Student: Two hydrogen atoms sit 15 bohr apart, and their lowest triplet and singlet levels differ by Δ = E_T − E_S. I want to know which way Δ moves, and by how much, when I change one thing at a time: the distance, the repulsion between the electrons, the nuclear charge, the surrounding medium or the magnetic field. The large-distance formula of Herring and Flicker is Δ = 1.64 R^(5/2) exp(−2R) hartree, with R in bohr. How can it answer five questions when it contains one variable?

Lecturer: We need to know where each factor comes from, so we derive it with the strength of the repulsion left free. Use atomic units, with lengths in bohr and energies in hartree. Clamp the nuclei A and B on the z axis at −R/2 and +R/2, and take the nonrelativistic, spin-independent Hamiltonian

H = −½∇₁² − ½∇₂² − 1/r₁A − 1/r₁B − 1/r₂A − 1/r₂B + λ/r₁₂.   (1)

Here r₁A is the distance of electron 1 from nucleus A, and so on. The repulsion of the nuclei is left out because it shifts both levels equally. Hydrogen has λ = 1. We hold λ fixed and positive, so that putting both electrons on one nucleus costs energy, and we keep the leading term as R → ∞. Every splitting we compute is a value of that leading term.

Student: There is no spin in (1). Why should singlet and triplet differ at all?

Lecturer: The whole state must change sign when the electrons are exchanged. The singlet spin function is antisymmetric, so its spatial function Ψ_S is symmetric. The triplet spin functions are symmetric, so Ψ_T is antisymmetric. These are different eigenfunctions of H. Take them real and normalised, with signs such that Ψ₁ = (Ψ_S + Ψ_T)/√2 has electron 1 on A and electron 2 on B. Then Ψ₂ = (Ψ_S − Ψ_T)/√2 is the exchanged configuration.

The hypersurface z₁ = z₂ separates the two configurations. Integrate Ψ_S HΨ_T − Ψ_T HΨ_S = Δ Ψ_S Ψ_T over the side z₁ < z₂. That side holds the weight of Ψ₁, so the right-hand side tends to Δ/2. On the left the potential cancels, and Green's theorem turns the kinetic terms into a flux through the surface:

Δ = ∫ (Ψ₁ DΨ₂ − Ψ₂ DΨ₁) ds d²ρ₁ d²ρ₂,   D = ∂/∂z₁ − ∂/∂z₂.   (2)

Here s is the common value of z₁ and z₂, and ρ₁ and ρ₂ are the transverse position vectors. The normal derivative is D/√2 and the surface element carries a factor √2, so these two factors cancel.

Student: Can I now insert Ψ₁ = φ(r₁A) φ(r₂B), with the atomic orbital φ(r) = exp(−r)/√π, and be finished?

Lecturer: That supplies the exponential and the geometry. Between the nuclei define q = 1 − 2|s|/R, which is 1 at the midpoint and 0 at either nucleus. To second order in the distance from the axis, r₁A + r₁B = R + ρ₁²/w², with w² = Rq(2 − q)/2. The four orbitals in Ψ₁Ψ₂ therefore multiply to

π⁻² exp(−2R) exp[−(ρ₁² + ρ₂²)/w²].   (3)

Beyond the nuclei the product on the axis falls as exp(−4|s|), so the leading term comes from a tube of length R and width of order √R. One length and two cross sections give R³ exp(−2R).

Student: The formula has R^(5/2). But the interaction between the atoms vanishes at large R, so how can it change a power?

Lecturer: A potential of order 1/R that acts along a tunnelling path of length R changes the amplitude by a finite factor. The repulsion does more, because the electrons pass each other at a distance of order √R. So write Ψ₁ = φ(r₁A) φ(r₂B) χ, with a correlation factor χ that equals 1 when both electrons are at their own nuclei.

The premises of the first-order WKB treatment are these. The function Ψ₁ obeys the Schrödinger equation at the energy −1 + (λ − 2)/R, which is that of two atoms plus the three Coulomb terms between them. Second derivatives of χ are dropped. The orbital gradients and the electron-nucleus distances take their values on the axis. There ∂/∂z₁ acting on the first orbital gives −1, and ∂/∂z₂ acting on the second gives +1, so

Dχ + Wχ = 0,
W = −1/(R/2 − z₁) − 1/(R/2 + z₂) + λ/r₁₂ + (2 − λ)/R.   (4)

Student: That is one equation in two longitudinal coordinates. Along which path do I integrate it?

Lecturer: D moves the electrons towards each other at equal rates and leaves z₁ + z₂ fixed. Take s ≥ 0, since reflection gives the other half. Traced backwards from the meeting point, electron 2 reaches B when electron 1 is still a distance Rq from B. So the path has two legs.

On the first leg electron 2 stays in its orbital on B, while electron 1 moves from A to z₁ = R/2 − Rq. There ∂ ln χ/∂z₁ = −W, with W = (λ − 1)[1/(R/2 − z₁) − 1/R]. The leg ends with

ln χ₀ = (λ − 1)(ln q + 1 − q).

For hydrogen this is zero, because electron 1 is approaching a neutral atom.

On the second leg put z₁ = s − u/2 and z₂ = s + u/2, so that D = −2∂/∂u. On the surface, ln χ is ln χ₀ minus half the integral of W over u from 0 to Rq. Let ρ₁₂ = |ρ₁ − ρ₂|, so that r₁₂² = u² + ρ₁₂². The four terms of W integrate to

−2 ln 2,   −2 ln[2/(2 − q)],   λ arsinh(Rq/ρ₁₂),   (2 − λ)q.

Since ρ₁₂ is of order √R, the inverse hyperbolic sine tends to ln(2Rq/ρ₁₂). Collecting the terms gives

χ² = [16/(2 − q)²] q^(2λ − 2) [ρ₁₂/(2Rq)]^λ exp(2λ − 2 − λq).   (5)

Student: So χ² is of order R^(−λ/2) in the tube, and for hydrogen that removes the extra half power. What about the coefficient?

Lecturer: In (2), D acting on the orbitals gives −2 for Ψ₁ and +2 for Ψ₂. Acting on χ it gives terms of the size of W, which vanish in the tube as R → ∞. On the surface χ is unchanged by exchange, so the integrand is 4χ² times the product (3). In mean and relative transverse coordinates the Gaussian integral separates:

∫ ρ₁₂^λ exp[−(ρ₁² + ρ₂²)/w²] d²ρ₁ d²ρ₂ = π² w⁴ (2w²)^(λ/2) Γ(1 + λ/2),

where Γ is the gamma function. The two halves of the axis together turn ds into R dq, with q from 0 to 1. The result is

Δ = C(λ) R^(3 − λ/2) exp(−2R),   (6)

C(λ) = 2^(4 − λ) Γ(1 + λ/2) exp(2λ − 2) ∫₀¹ q^(3λ/2) (2 − q)^(λ/2) exp(−λq) dq.   (7)

For hydrogen,

C(1) = 4√π ∫₀¹ q^(3/2) (2 − q)^(1/2) exp(−q) dq = 1.6366,

which is the Herring-Flicker coefficient. The integrand is positive, so the singlet lies below the triplet at all sufficiently large R.

To compare changes, define the response to a parameter p as η_p = ∂ ln Δ/∂ ln p. For small changes it is the percentage change of Δ per percent of p.

First change: the distance

Student: I pull the nuclei apart by a further δ = 1 bohr. The tube gets longer and wider, so there is more surface for the flux. Why shouldn't Δ rise?

Lecturer: The tube grows as a power of R, but each of the two electrons must tunnel an extra distance δ, and each pays a factor exp(−δ). So I predict a fall by a factor near exp(−2δ) = 0.135, made somewhat milder by the growing tube. For the calculation, (6) at λ = 1 gives

η_R = 5/2 − 2R,   Δ(R + δ)/Δ(R) = (1 + δ/R)^(5/2) exp(−2δ).

The values at three distances are:

R = 10 bohr: Δ = 1.07 × 10⁻⁶ hartree, η_R = -17.5, factor for the step 0.172
R = 15 bohr: Δ = 1.33 × 10⁻¹⁰ hartree, η_R = -27.5, factor for the step 0.159
R = 20 bohr: Δ = 1.24 × 10⁻¹⁴ hartree, η_R = -37.5, factor for the step 0.153

Your growing tube, reduced by the correlation factor, is the 5/2 in η_R. It is outweighed by the term −2R throughout this range. Its share shrinks as R grows, so the factor for the step approaches exp(−2δ) from above.

Second change: the repulsion

Student: Now I return to R = 15 bohr and raise the repulsion to an assumed λ = 1.1. If the exchange interaction comes from the Coulomb repulsion, shouldn't a stronger repulsion give a larger splitting?

Lecturer: In (2) the splitting is a flux, and it needs amplitude where the electrons pass each other. From (4), ∂W/∂λ = 1/r₁₂ − 1/R, which is positive when the electrons are closer together than the nuclei. A stronger repulsion thus raises the barrier along the path and lowers χ. I predict that Δ falls.

The size follows from the power counting. An isolated atom does not contain λ, so exp(−2R) is untouched. The factor χ² scales as R^(−λ/2), so I expect Δ to be multiplied by about R^(−(λ − 1)/2) = 0.873.

Student: But C(λ) contains exp(2λ − 2), which rises. Couldn't the coefficient undo your estimate?

Lecturer: We can differentiate (7) and see. At λ = 1,

C′/C = 2 − ln 2 + ½ψ(3/2) + ⟨(3/2) ln q + ½ ln(2 − q) − q⟩.

Here ψ is the logarithmic derivative of Γ, and the brackets denote an average over q from 0 to 1 with the weight q^(3/2) (2 − q)^(1/2) exp(−q). The first three terms add up to 1.325 and the average is -1.293. They nearly cancel, leaving C′/C = 0.032. The response is

η_λ = C′/C − ½ ln R = -1.32.

For the finite change, (7) gives C = 1.645, and (6) multiplies Δ by 0.878. The sign is as predicted, and the estimate from the power of R agrees with this factor to within 2 percent.

Third change: the nuclear charge

Student: I restore λ = 1 and give both nuclei the charge Z, treated as a continuous parameter with the assumed value 1.01. Each electron is now pulled harder by the opposite nucleus. Doesn't that help it across?

Lecturer: It does, but that pull belongs to W, and W produced powers and constants in (5), with no factor exponential in R. The electron is also bound harder by its own nucleus, so its orbital decays as exp(−Zr). That turns exp(−2R) into exp(−2ZR). I predict a fall, by a factor near exp[−2(Z − 1)R] = 0.741 at R = 15 bohr.

Student: Do we have to repeat the flux integral for the new charge?

Lecturer: A change of scale is enough. Measure lengths in units of 1/Z bohr. The Hamiltonian becomes Z² times (1), with the distance ZR and the repulsion strength 1/Z. Then (6) gives

Δ = Z² C(1/Z) (ZR)^(3 − 1/(2Z)) exp(−2ZR).   (8)

The energy unit contributes 2 to the response, the scaled distance contributes η_R, and the weakened relative repulsion contributes −η_λ. At Z = 1,

η_Z = 9/2 − 2R − η_λ = -24.2.

For the finite change, (8) multiplies Δ by 0.785. That lies above the estimate from the exponential, because the factors in front of it grow with Z, but it is still a decrease.

Fourth change: the medium

Student: Suppose I weaken every Coulomb force together, by putting the two centres in a dielectric. With all the interactions smaller, mustn't the splitting be smaller too?

Lecturer: That depends on what you hold fixed. Take a model semiconductor with one isotropic parabolic band, an effective mass of m electron masses and a relative permittivity ε that divides every Coulomb term. Put in two singly charged point donors a distance d apart, with one electron each. With a₀ the bohr and E_h the hartree, the units

a* = a₀ ε/m,   E* = E_h m/ε²

turn the Hamiltonian into (1) with λ = 1. Hence

Δ = C(1) E* x^(5/2) exp(−2x),   x = d/a*.   (9)

Raising ε lowers the energy unit, as you expect. It also swells the orbitals, so at fixed d the donors are fewer orbital radii apart. The first effect is a power and the second is exponential, so I predict that Δ rises. Raising m shrinks the orbitals, so I predict that Δ falls, although the binding energy grows.

If a parameter is multiplied by k, the exponential alone gives the factor exp[2x(1 − 1/k)] for ε and exp[−2x(k − 1)] for m.

Student: How large are those factors for a pair of donors?

Lecturer: Assume ε = 12 and m = 0.2, so that the following numbers belong to this model, and set d = 35 nm. Then a* = 3.18 nm and E* = 37.8 meV. The scaled distance is x = 11.0, inside the range we used for hydrogen, and Δ = 6.64 × 10⁻⁹ eV. For k = 1.05, the estimates from the exponential are 2.86 for ε and 0.332 for m.

For the full calculation, the factors in front of the exponential in (9) vary as ε^(−9/2) m^(7/2) at fixed d. Therefore

η_ε = 2x − 9/2 = 17.5,   η_m = 7/2 − 2x = -18.5.

The finite change of ε multiplies Δ by k^(−9/2) exp[2x(1 − 1/k)] = 2.29. The same change of m multiplies it by k^(7/2) exp[−2x(k − 1)] = 0.394. Both signs are as predicted.

Your argument holds if you move the donors apart in proportion to ε. Then x stays fixed, Δ follows E*, and the factor is 1/k² = 0.907. The same change of permittivity thus raises the splitting at fixed d and lowers it at fixed x.

Student: Screening weakens the nuclear attraction and the electron repulsion by the same fraction. Shouldn't its response follow from the second and third changes?

Lecturer: It should equal −(η_Z + η_λ). In that sum η_λ cancels and leaves 2R − 9/2, which is η_ε with R in place of x. The comparison also sorts the parameters. Distance, nuclear charge, permittivity and mass all change the ratio of the separation to the orbital radius, and their responses grow in magnitude as twice that ratio. The repulsion leaves the ratio alone, and its response grows in magnitude as ½ ln R.

Compared with the four parameters that change this ratio, the repulsion barely moves Δ, as the plot shows by giving the factor in Δ when one parameter is multiplied by k and the others are held fixed. The curves for R, λ and Z follow (6) and (8) from hydrogen at R = 15 bohr, and those for ε and m follow (9) from the donor pair at x = 11.0, with d fixed at 35 nm. On the logarithmic scale those four curves are steep and nearly straight, and only the one for the permittivity rises.

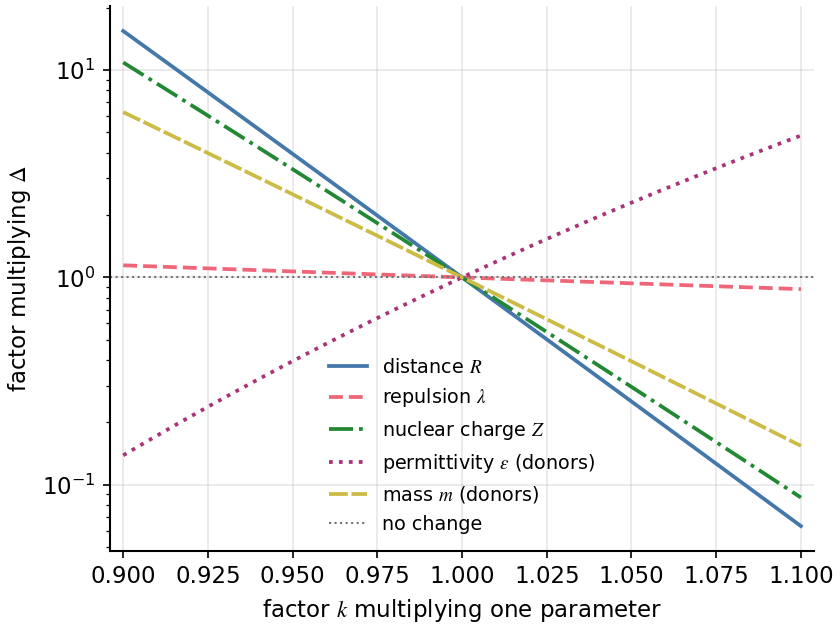

Fifth change: a magnetic field

Student: None of these changes has reversed the order of the levels. Can anything put a triplet state lowest?

Lecturer: The first four cannot within the leading term, because C(λ) is positive and the scalings multiply it by positive factors. A term that acts on the spins can. Return to hydrogen and apply a uniform field B_z along the axis, in a model that keeps its coupling to the spins and omits its coupling to the orbital motion. The added energy is g μ_B B_z M. Here g = 2.002 is the magnitude of the electron g factor, μ_B is the Bohr magneton, and M is the total spin projection in units of ħ.

This term commutes with (1), so the spatial functions and the flux (2) are unchanged. The singlet and the M = 0 triplet state stay where they are, while the M = −1 state moves down. I predict that the gap from the singlet to the lowest triplet state closes linearly with the field, and that the closing field is proportional to Δ.

Student: Then a field that hardly matters for one distance could reverse the order at another?

Lecturer: Yes. The gap and the field at which it closes are

G = Δ − g μ_B B_z,   B_c = Δ/(g μ_B).

At R = 10 bohr, Δ is 2.90 × 10⁻⁵ eV. A field of 0.1 T lowers the M = −1 state by 1.16 × 10⁻⁵ eV and leaves G = 1.74 × 10⁻⁵ eV, so the singlet is still lowest. The crossing there needs B_c = 0.250 T. At 15 bohr it needs 3.13 × 10⁻⁵ T, and at 20 bohr it needs 2.92 × 10⁻⁹ T. At both of these larger distances the same field of 0.1 T makes the M = −1 triplet state the ground state, while the exchange splitting Δ itself stays positive.